Peak temperature and linear cooling of hot electrons in a thin silver film

PROBLEM

An ultrashort laser pulse of wavelength 400 nm heats the electrons of a model silver film. Its thermal and optical parameters are assumed, so the results belong to the model.

Given:
• film thickness L = 20 nm
• incident fluence F = 50 J/m²
• pulse duration t_p = 50 fs
• initial temperature of electrons and lattice T_0 = 300 K

Assumed:
• absorptance at this wavelength A = 0.2
• electron heat capacity per volume C_e = γT_e, with γ = 60 J m⁻³ K⁻²
• electron–lattice coupling G = 3 × 10¹⁶ W m⁻³ K⁻¹
• lattice heat capacity per volume C_l = 2.5 × 10⁶ J m⁻³ K⁻¹

Premises: the electrons have one temperature T_e and the lattice one temperature T_l. The absorbed energy is spread evenly through the thickness L and across the film, and no heat leaves the film. The electrons pass the power G(T_e − T_l) per volume to the lattice.

Find:
(a) the peak electron temperature T_max
(b) the linear cooling rate and the cooling time τ
(c) the time to cool to T_max/2 when the lattice temperature is included, compared with the linear law

SOLUTION

(a) Peak temperature

The absorbed fluence is

F_a = AF = 0.2 × 50 J/m² = 10 J/m².

Take the pulse as so short that all this energy is still in the electrons when it ends. The energy per volume is then the integral of the heat capacity:

F_a/L = ∫ γT dT (from T_0 to T_max) = (γ/2)(T_max² − T_0²).

Solving for the peak temperature gives

T_max = √(T_0² + 2F_a/(γL)).

The second term under the root is

2F_a/(γL) = 2 × 10 J m⁻² / (60 J m⁻³ K⁻² × 2.00 × 10⁻⁸ m) = 1.67 × 10⁷ K²,

and therefore

T_max = √((300 K)² + 1.67 × 10⁷ K²) = 4090 K.

Check of the short-pulse step: during the pulse T_e ≤ T_max and T_l ≥ T_0. The lattice therefore receives at most G(T_max − T_0)t_p per volume. As a fraction of the absorbed energy this is

G(T_max − T_0)t_p L/F_a = 1.1 %.

The loss lowers T_max² − T_0² by at most this fraction.

(b) Linear cooling

After the pulse, the electron energy balance is

γT_e dT_e/dt = −G(T_e − T_l).

Division by γT_e gives

dT_e/dt = −(G/γ)(1 − T_l/T_e).

While T_e ≫ T_l, the bracket is close to 1. The heat capacity and the power lost are then both proportional to T_e, so T_e cancels and the fall is linear:

T_e(t) ≈ T_max − (G/γ)t.

The cooling rate is

G/γ = 3 × 10¹⁶ W m⁻³ K⁻¹ / (60 J m⁻³ K⁻²) = 5.00 × 10¹⁴ K/s = 500 K/ps.

Define the cooling time τ as the time at which this line reaches zero temperature:

τ = γT_max/G = 4090 K / (500 K/ps) = 8.19 ps.

(c) Cooling to half the peak

The energy lost by the electrons warms the lattice. With T_l = T_0 at the end of the pulse, conservation of energy gives

T_l = T_0 + γ(T_max² − T_e²)/(2C_l).

At T_e = T_max/2 = 2050 K the lattice is at T_l = 451 K. The ratio T_l/T_e has risen from 0.073 at the peak to 0.22, and the cooling rate is below G/γ by that fraction.

To find the time, separate the variables in the energy balance:

dt = −γT_e dT_e / [G(T_e − T_l)].

Set u = T_e/T_max, r = T_0/T_max and b = γT_max/(2C_l). Then T_l/T_max = r + b(1 − u²), and

t_half = τ ∫ u du / [u − r − b(1 − u²)] (from u = 1/2 to u = 1).

Here r = 0.0733 and b = 0.0491. Numerical integration gives

t_half = 0.578 × 8.19 ps = 4.73 ps.

The linear law gives τ/2 = 4.09 ps. The full balance takes longer by a factor of 1.16, because the factor 1 − T_l/T_e slows the cooling.

Cooling to half the peak, with the lattice temperature included, is plotted against the time after the pulse together with the linear law, for L = 20 nm, F = 50 J/m², T_0 = 300 K, A = 0.2, γ = 60 J m⁻³ K⁻², G = 3 × 10¹⁶ W m⁻³ K⁻¹ and C_l = 2.5 × 10⁶ J m⁻³ K⁻¹. The electron temperature from the full balance lies above the line and reaches T_max/2 later. The gap widens as the electrons cool and the lattice warms, and the line finally drops below the lattice temperature.

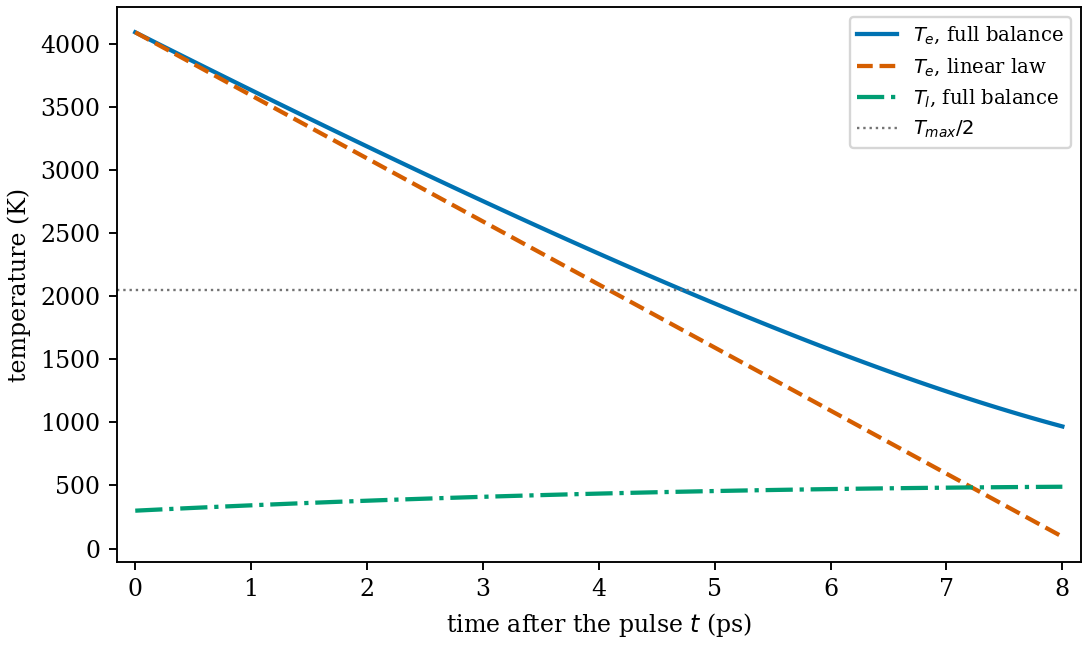

The line cannot be followed down to zero temperature, since the heat flow vanishes when T_e = T_l = T_f. Setting both temperatures to T_f in the conservation law gives

γT_f²/2 + C_l T_f = γT_max²/2 + C_l T_0,

T_f = [−C_l + √(C_l² + γ²T_max² + 2γC_l T_0)]/γ = 498 K.

Thus τ sets the time scale of the fall, while T_f is the temperature that the electrons and the lattice approach.

RESULT

T_max = 4090 K
G/γ = 500 K/ps
τ = 8.19 ps
t_half = 4.73 ps